Photon detection efficiency of a thin-junction SPAD with a p-type surface, 450 nm

RESULT AND CONVENTIONS

I measure depth x from the silicon surface, x = 0, positive into the silicon. The p-type side faces the light, the n-type side lies below it, and the multiplication layer between them is thin enough to count as a plane at xₘ. The collection zones are x₁ < x < xₘ for electrons and xₘ < x < x₂ for holes, with 0 ≤ x₁ < xₘ < x₂. The result I want to derive is

PDE = T { Pₑ [exp(−a x₁) − exp(−a xₘ)] + Pₕ [exp(−a xₘ) − exp(−a x₂)] }.   (1)

PDE is the probability that a photon falling on the active area of an armed diode starts an avalanche. T is the probability that the photon enters the silicon, and a is the absorption coefficient at its wavelength. Pₑ is the probability that an electron entering the layer from the p side triggers an avalanche. Pₕ is the same for a hole entering from the n side.

Which carrier counts on which side follows from the field. Under reverse bias the junction field points from n to p, that is, towards the surface. It drives electrons to larger x and holes to smaller x. A pair born above xₘ therefore sends its electron through the layer, while its hole leaves towards the surface. A pair born below xₘ sends its hole through the layer, while its electron leaves downwards.

PREMISES SHARED BY BOTH ROUTES

(i) Light crosses the silicon once, downwards, and each absorbed photon makes one electron-hole pair. The second half is a real premise at this wavelength. The photon energy is 2.76 eV, and twice the band gap is 2.24 eV (gap 1.12 eV at 300 K, compiled value, Wing 2021), so energy conservation alone does not forbid a second pair.

(ii) Every minority carrier born inside its collection zone reaches the layer. None born above x₁ or below x₂ does.

(iii) Pₑ and Pₕ do not depend on where in its zone the carrier was born.

ROUTE A: FOLLOW ONE PHOTON

I let S(x) be the probability that a photon which has entered the silicon is still unabsorbed at depth x. In the next slice dx it is absorbed with probability a dx, whatever its path so far. Hence

S(x + dx) = S(x) (1 − a dx),   so dS/dx = −a S,   with S(0) = 1.

The solution is S(x) = exp(−a x). The absorption depth then has the probability density

f(x) = −dS/dx = a exp(−a x).

Next I need the trigger probability q(x), given absorption at x. By the field argument and premises (ii) and (iii),

q(x) = 0 for x < x₁,
q(x) = Pₑ for x₁ < x < xₘ,
q(x) = Pₕ for xₘ < x < x₂,
q(x) = 0 for x > x₂.

The law of total probability gives

PDE = T ∫₀^∞ q(x) f(x) dx
    = T { Pₑ ∫ from x₁ to xₘ of a exp(−a x) dx + Pₕ ∫ from xₘ to x₂ of a exp(−a x) dx }.

An antiderivative of a exp(−a x) is −exp(−a x). The first integral is exp(−a x₁) − exp(−a xₘ), the second is exp(−a xₘ) − exp(−a x₂), and (1) follows.

This route also shows what "thin" has to mean. I give the layer a width w, centred on xₘ and lying between x₁ and x₂. Inside it, both carriers of a pair can ionise, and the true q(x) is some function between 0 and 1. The step function used above also lies between 0 and 1, so the two differ by at most 1. With Pₑ and Pₕ held fixed, the error in PDE is therefore at most

T ∫ from xₘ − w/2 to xₘ + w/2 of a exp(−a x) dx = 2 T exp(−a xₘ) sinh(a w/2).   (2)

This vanishes as w → 0, which justifies the plane.

ROUTE B: BALANCE THE FLUXES

Now I forget single photons and illuminate the diode steadily and uniformly. Let Φ₀ be the incident photon flux per unit area and Φ(x) the flux inside the silicon. All fluxes are particle fluxes, counted positive towards larger x, so no charge signs enter. With G(x) the pair generation rate per unit volume, photon balance reads

dΦ/dx = −G.

In the electron zone nothing recombines, by premise (ii), so the steady electron flux Fₑ obeys

dFₑ/dx = G.

Adding the two equations gives d(Φ + Fₑ)/dx = 0. No electrons enter the zone through x₁, so Fₑ(x₁) = 0 and

Fₑ(xₘ) = Φ(x₁) − Φ(xₘ).

In the hole zone the same balance gives d(Φ + Fₕ)/dx = 0. Here the closed boundary is the lower one, Fₕ(x₂) = 0, and

Fₕ(xₘ) = Φ(x₂) − Φ(xₘ).

This is negative: the holes move up, towards the layer. Their arrival rate per unit area is |Fₕ(xₘ)| = Φ(xₘ) − Φ(x₂).

Each arriving carrier triggers with its own probability. Per unit area and unit armed time, the rate of photon-triggered avalanches is

R = Pₑ [Φ(x₁) − Φ(xₘ)] + Pₕ [Φ(xₘ) − Φ(x₂)].   (3)

No absorption law has been used so far. With a uniform absorption coefficient, G = a Φ, and the photon balance with Φ(0) = T Φ₀ gives Φ(x) = T Φ₀ exp(−a x). Dividing (3) by Φ₀ gives PDE = R/Φ₀, which is (1) again.

I check the flux argument on an explicit transport problem: pure diffusion with constant coefficient D, closed outer boundaries and an absorbing layer, so that both minority densities vanish at xₘ. The densities are

n(x) = (T Φ₀/D) { (xₘ − x) exp(−a x₁) − [exp(−a x) − exp(−a xₘ)]/a },   x₁ < x < xₘ,

p(x) = (T Φ₀/D) { [exp(−a xₘ) − exp(−a x)]/a − (x − xₘ) exp(−a x₂) },   xₘ < x < x₂.

Both satisfy D × (second derivative) = −G. The fluxes −D dn/dx and −D dp/dx vanish at x₁ and x₂ respectively. At xₘ they equal T Φ₀ [exp(−a x₁) − exp(−a xₘ)] and T Φ₀ [exp(−a x₂) − exp(−a xₘ)]. D has dropped out, as the balance requires.

NUMBERS FOR A MODEL DIODE

All device parameters here are assumed, including the absorption coefficient, so the efficiencies belong to the model. I take a = 2.5 × 10⁴ cm⁻¹ at 450 nm, x₁ = 50 nm, xₘ = 800 nm, x₂ = 2000 nm, T = 0.8, Pₑ = 0.7 and Pₕ = 0.3.

Fraction of entering photons absorbed in the electron zone: 0.747
Fraction absorbed in the hole zone: 0.129
Electron contribution to PDE: 0.418
Hole contribution to PDE: 0.0309
PDE: 0.449

For an assumed layer width w = 100 nm, bound (2) is 0.0271, less than a tenth of this PDE.

I can also ask what the p-type surface buys. If I exchange the doping types but keep the depths, T and the two carriers' trigger probabilities, Pₑ and Pₕ change places in (1). The p-surface diode then leads by

ΔPDE = T (Pₑ − Pₕ) [exp(−a x₁) − 2 exp(−a xₘ) + exp(−a x₂)].

In the model the exchanged diode has PDE = 0.251, so the p-type surface is the better choice at 450 nm.

The sign of the bracket depends on a, hence on wavelength. Dividing it by exp(−a xₘ) leaves

g(a) = exp[a(xₘ − x₁)] + exp[−a(x₂ − xₘ)] − 2.

This function is convex, starts from g(0) = 0 and grows without bound. Its initial slope is (xₘ − x₁) − (x₂ − xₘ), negative here because the hole zone is the thicker one. So g has one positive zero, at a = 4910 cm⁻¹ in the model. With Pₑ > Pₕ and all parameters except a held fixed, the p-type surface wins above this value and loses below it.

The PDE curves of the two diodes cross once, at a = 4910 cm⁻¹, and the p-type surface has the higher PDE to the right of the crossing. Both are plotted from (1) against a, the second with Pₑ and Pₕ exchanged. The other parameters stay at their model values, x₁ = 50 nm, xₘ = 800 nm, x₂ = 2000 nm, T = 0.8, Pₑ = 0.7 and Pₕ = 0.3.

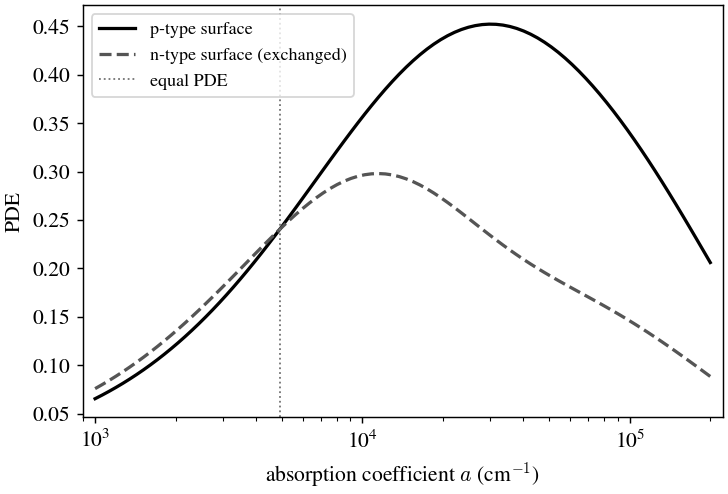

For weak absorption, (1) reduces to first order in a to

PDE ≈ T a [Pₑ (xₘ − x₁) + Pₕ (x₂ − xₘ)],

so each zone then counts by its thickness times its trigger probability.

WHAT EACH ROUTE ASSUMES

Both routes need premises (i) to (iii), the plane layer and, for the exponentials in (1), a uniform a.

Route A assumes in addition that:
- absorption in a slice is independent of the photon's earlier path;
- the diode is armed when the photon's carrier reaches the layer.
It needs neither steady light nor a transport equation. The photon may arrive at any time, and the carrier may take any time to reach the layer.

Route B assumes in addition that:
- the illumination is steady and laterally uniform, so that the one-dimensional balances hold;
- photons arrive as a Poisson stream, and carriers travel independently of each other and of earlier pulses. Arrivals at the layer are then Poisson too, and their rate during armed time equals their mean rate;
- R counts avalanches started by photocarriers, with dark counts and afterpulses excluded.
In return, (3) holds before any absorption law is chosen. If a varies with depth, I keep (3) and replace exp(−a x) by exp[−∫₀ˣ a(s) ds].